# How fast may the time step grow in variable-step BDF2?

A photoconductive decay followed from 1 ps to 100 µs spans eight decades of time, and the time step is to grow along the way. The two-step backward differentiation formula (BDF2) limits this growth. With a constant ratio $r$ of successive steps, its parasitic root is

$$\kappa(r)=\frac{r^2}{1+2r},$$

and the formula is zero-stable if and only if $r<1+\sqrt2$, about 2.414. The derivation below starts from the interpolating parabola and ends with a count of time steps for the decay.

## 1. Premises and conventions

The equation to be integrated is $du/dt=f(t,u)$. In a device simulator, $u$ may stand for a carrier density at a mesh node. The conventions are:

- The times are $t_0<t_1<t_2<\dots$, and $u_n$ is the numerical value at $t_n$.
- The step that ends at $t_n$ is $h_n=t_n-t_{n-1}$.
- The step ratio is $r_n=h_n/h_{n-1}$, for $n\ge2$. A value $r_n>1$ means that the step grows.
- The increment is $d_n=u_n-u_{n-1}$.
- BDF2 takes the parabola through the last three points and sets its slope at the newest time $t_n$ equal to $f_n=f(t_n,u_n)$.
- The values $u_0$ and $u_1$ are supplied: the first by the initial condition, the second by a one-step starting method.

**Zero-stability** concerns the case $f=0$. Let $e_n$ be the difference between two numerical solutions that use the same steps but different starting values. For a given ratio $r$, the formula is called zero-stable if there is a constant $C$, independent of $n$ and of the starting values, such that

$$|e_n|\le C\,\max(|e_0|,|e_1|)\qquad\text{for all } n.$$

The constant must not depend on $n$ because a smaller first step at fixed $r$ and fixed end time needs more steps.

## 2. The formula for unequal steps

Write $h=h_n$ and $r=r_n$, so that the previous step is $h/r$. The two most recent difference quotients are

$$D_n=\frac{d_n}{h},\qquad D_{n-1}=\frac{d_{n-1}}{h/r}=\frac{r\,d_{n-1}}{h}.$$

In Newton's form, the parabola through the three points is

$$P(t)=u_n+(t-t_n)D_n+(t-t_n)(t-t_{n-1})\,\frac{D_n-D_{n-1}}{h+h/r}.$$

The first two terms reproduce $u_n$ and $u_{n-1}$, and the third vanishes at both of those times. Its coefficient is the second divided difference, which makes $P$ pass through $u_{n-2}$ as well.

Differentiate and set $t=t_n$. The product $(t-t_n)(t-t_{n-1})$ has the derivative $t_n-t_{n-1}=h$ there, so

$$P'(t_n)=D_n+\frac{h}{h+h/r}(D_n-D_{n-1})
=D_n+\frac{r}{1+r}(D_n-D_{n-1}).$$

Collecting terms gives

$$P'(t_n)=\frac{(1+2r)D_n-rD_{n-1}}{1+r}.$$

Now insert the difference quotients and require $P'(t_n)=f_n$:

$$\frac{(1+2r)\,d_n-r^2d_{n-1}}{(1+r)\,h}=f_n.$$

Solving for the newest increment yields

$$\boxed{d_n=\kappa(r_n)\,d_{n-1}+\beta(r_n)\,h_nf_n},\qquad
\kappa(r)=\frac{r^2}{1+2r},\quad \beta(r)=\frac{1+r}{1+2r}.$$

This is variable-step BDF2 written in increments. The old increment is carried forward with the weight $\kappa$, and the right-hand side of the differential equation supplies the rest.

## 3. The two roots at constant ratio

Set $f=0$ and hold $r_n=r$. Replacing the increments by values gives

$$u_n-(1+\kappa)u_{n-1}+\kappa u_{n-2}=0.$$

The trial solution $u_n=z^n$ with $z\ne0$ leads to

$$z^2-(1+\kappa)z+\kappa=(z-1)(z-\kappa)=0.$$

The roots have different roles:

- The **principal root** $z=1$ carries a constant, which is the exact behaviour of $du/dt=0$.
- The **parasitic root** $z=\kappa(r)$ has no counterpart in the differential equation. It arises because a two-step formula needs two starting values.

For equal steps, $r=1$ and $\kappa=1/3$, so a parasitic increment shrinks to one third at each step. For doubling steps, $r=2$ and $\kappa=4/5$. The derivative

$$\kappa'(r)=\frac{2r(1+r)}{(1+2r)^2}>0\qquad(r>0)$$

shows that faster step growth makes the parasitic root larger.

## 4. The stability bound

The difference $e_n$ of two solutions obeys the same recurrence with $f=0$. Its increments therefore form a geometric sequence,

$$e_n-e_{n-1}=\kappa^{\,n-1}(e_1-e_0).$$

Summing them from the first step to step $n$ gives

$$e_n=e_0+(e_1-e_0)\sum_{m=0}^{n-1}\kappa^m .$$

Three cases cover all positive ratios.

**Case $\kappa<1$.** The sum is smaller than $1/(1-\kappa)$ for every $n$. Since $|e_1-e_0|\le2\max(|e_0|,|e_1|)$, the definition is met with

$$C=1+\frac{2}{1-\kappa}.$$

**Case $\kappa=1$.** The sum equals $n$. Any nonzero $e_1-e_0$ then produces linear growth, and no constant $C$ exists. The two roots coincide at $z=1$.

**Case $\kappa>1$.** The sum equals $(\kappa^n-1)/(\kappa-1)$ and grows geometrically. Again no constant $C$ exists.

Zero-stability is thus equivalent to $\kappa(r)<1$. Because $1+2r>0$,

$$\frac{r^2}{1+2r}<1\iff r^2-2r-1<0\iff (r-1)^2<2 .$$

The last inequality means $1-\sqrt2<r<1+\sqrt2$. The lower limit is negative, and step ratios are positive, so the condition becomes

$$\boxed{r<1+\sqrt2}.$$

The bound itself is excluded, since it belongs to the case $\kappa=1$.

The step number $n$ is varied in the figure, which shows the accumulated difference $(e_n-e_0)/(e_1-e_0)$ for $f=0$ and three ratios $r$, each held constant. For $r=2$ the curve levels off towards 5, whereas for $r=3$ it ends up growing geometrically, a straight line on the logarithmic scale. The linear growth at $r=1+\sqrt2$ separates the two behaviours.

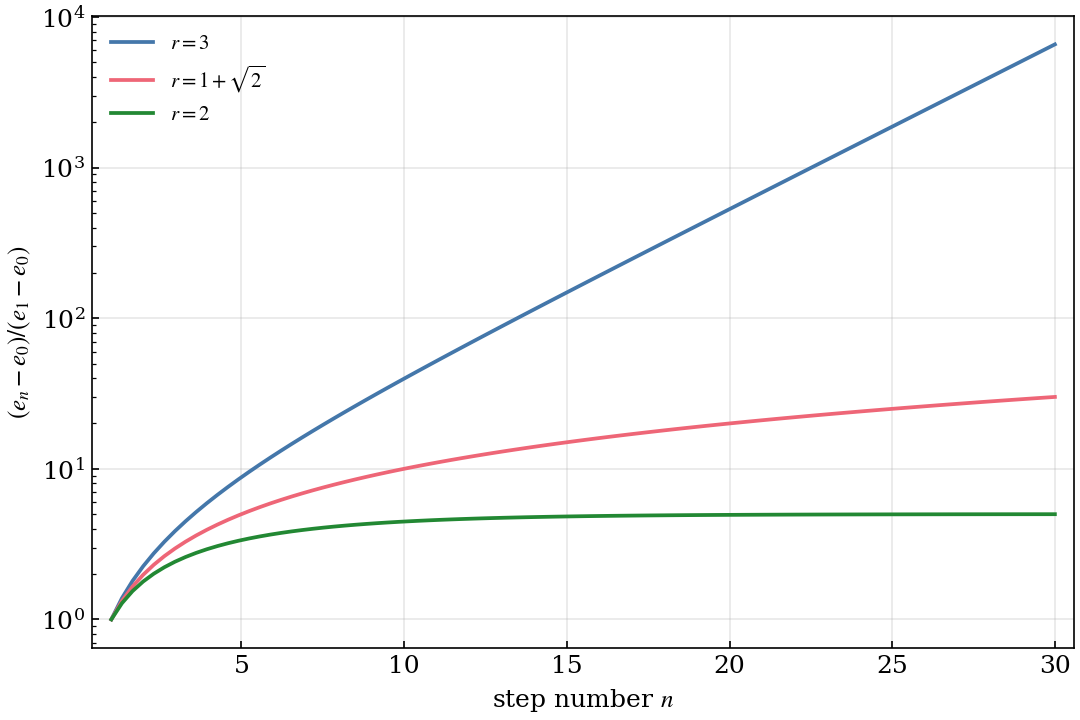

## 5. What "sustained" growth means

A step controller changes the ratio from step to step. The increment form handles this directly: for $f=0$, each step multiplies the increment of $e_n$ by its own factor $\kappa(r_n)$.

**All ratios below the bound.** Suppose $r_n\le\rho$ for all $n$, with a fixed $\rho<1+\sqrt2$. As $\kappa$ increases with $r$, every factor is at most $\kappa(\rho)<1$. The sum of increments then obeys

$$|e_n|\le|e_0|+\frac{|e_1-e_0|}{1-\kappa(\rho)}.$$

With $\rho=2$, the factor $1/(1-\kappa)$ is 5. It diverges as $\rho$ approaches $1+\sqrt2$, so a controller limit needs a margin below the bound if the amplification is to stay small.

**A few larger ratios.** Suppose that at most $M$ ratios exceed $\rho$, and that none exceeds a value $S$ with $\kappa(S)=K>1$. A product of $m$ factors is then at most $\kappa(\rho)^m\,[K/\kappa(\rho)]^M$. Summing over $m$ gives

$$|e_n|\le|e_0|+\left[\frac{K}{\kappa(\rho)}\right]^M\frac{|e_1-e_0|}{1-\kappa(\rho)}.$$

This bound does not depend on $n$. A limited number of large step increases therefore leaves the difference bounded, whereas a constant ratio at or above $1+\sqrt2$ does not.

**Errors made at every step.** Still for $f=0$, let an error $g_k$ be added to the increment of $e_n$ at step $k$. Later steps multiply it by successive factors of at most $\kappa(\rho)$, so its total contribution to $e_n$ is at most $|g_k|/(1-\kappa(\rho))$. With all ratios at most $\rho$,

$$|e_n|\le|e_0|+\frac{|e_1-e_0|+\sum_{k=2}^{n}|g_k|}{1-\kappa(\rho)}.$$

The same stability factor thus controls starting errors and these later errors.

## 6. Growth over a span of time

A geometric time grid has

$$t_n=t_0r^n,\qquad h_n=(r-1)\,t_0\,r^{n-1},$$

with $t_0>0$ and $r>1$. Its successive steps have the constant ratio $r$. If $N$ steps reach the end time $t_N$, then

$$r=\left(\frac{t_N}{t_0}\right)^{1/N}.$$

Inserting this into $r<1+\sqrt2$ and taking logarithms gives the required number of steps:

$$N>\frac{\ln(t_N/t_0)}{\ln(1+\sqrt2)}.$$

The parasitic factor accumulated over the grid can also be written in terms of the time span. From $r^N=t_N/t_0$ it follows that

$$\kappa^N=\left(\frac{t_N}{t_0}\right)^{p},\qquad
p=\frac{\ln\kappa}{\ln r}=2-\frac{\ln(1+2r)}{\ln r}.$$

For $r>1+\sqrt2$ the exponent $p$ is positive. At fixed $r$ and fixed end time, an earlier start then increases the amplification as a power of $1/t_0$.

The slope of the difference behaves in the opposite way. The quotient $(e_n-e_{n-1})/h_n$ is multiplied at each step by

$$\frac{\kappa}{r}=\frac{r}{1+2r}<\frac12 .$$

A parasitic error can therefore grow in the density while its slope decays.

## 7. Illustration: photoconductive decay in a germanium model

Consider a spatially uniform germanium photoconductor model after the light has been switched off. Uniform currents have zero divergence, so the continuity equation contains no transport term. With equal excess electron and hole densities $\Delta n$ and linear recombination,

$$\frac{d\,\Delta n}{dt}=-\frac{\Delta n}{\tau}.$$

For constant mobilities, the photoconductivity is proportional to $\Delta n$. The signal $s(t)=\Delta n(t)/\Delta n(t_0)$ therefore obeys $ds/dt=-s/\tau$ with $s(t_0)=1$, and the mobilities cancel. The lifetime is assumed to be $\tau=$ 100 µs. The run starts at $t_0=$ 1 ps and ends at $t_N=$ 100 µs.

**Minimum number of steps.** The logarithmic formula gives $N>$ 20.90. A geometric grid thus needs at least 21 steps to be zero-stable.

**Two grids.** Compare a coarse grid of 12 steps with a fine grid of 24 steps. On each grid, make two runs with the same $s_0$ but with $s_1$ differing by an assumed 0.001 % of the initial signal. Call this starting difference $\delta$.

The model is linear, so the difference between the runs follows the BDF2 recurrence with $f_n=-e_n/\tau$:

$$\left(1+\beta\frac{h_n}{\tau}\right)e_n=(1+\kappa)e_{n-1}-\kappa e_{n-2},
\qquad e_0=0,\quad e_1=\delta .$$

Without recombination, Section 4 gives $e_N/\delta=(\kappa^N-1)/(\kappa-1)$. With recombination, the recurrence is solved step by step. The last row of the table divides the final difference by the exact signal $s(t_N)=e^{-(t_N-t_0)/\tau}$, which is 0.368.

| Quantity | Coarse grid | Fine grid |
|---|---:|---:|
| Number of steps $N$ | 12 | 24 |
| Step ratio $r$ | 4.64 | 2.15 |
| Parasitic root $\kappa$ | 2.10 | 0.874 |
| $e_N/\delta$ without recombination | 6530 | 7.64 |
| $e_N/\delta$ with recombination | 3820 | 2.77 |
| Final difference relative to exact signal, in % | 10.4 | 0.00753 |

The coarse grid violates the bound, and the fine grid satisfies it. Recombination lowers the amplification on both grids, but on the coarse grid it does not cancel the parasitic growth. There, a starting difference of 0.001 % of the initial signal becomes 10.4 % of the exact final signal. On the fine grid, the corresponding value is 0.00753 %.

These percentages measure the propagation of a starting difference in the model with the assumed lifetime. The limit $r<1+\sqrt2$ and the minimum of 21 geometric steps do not depend on that lifetime.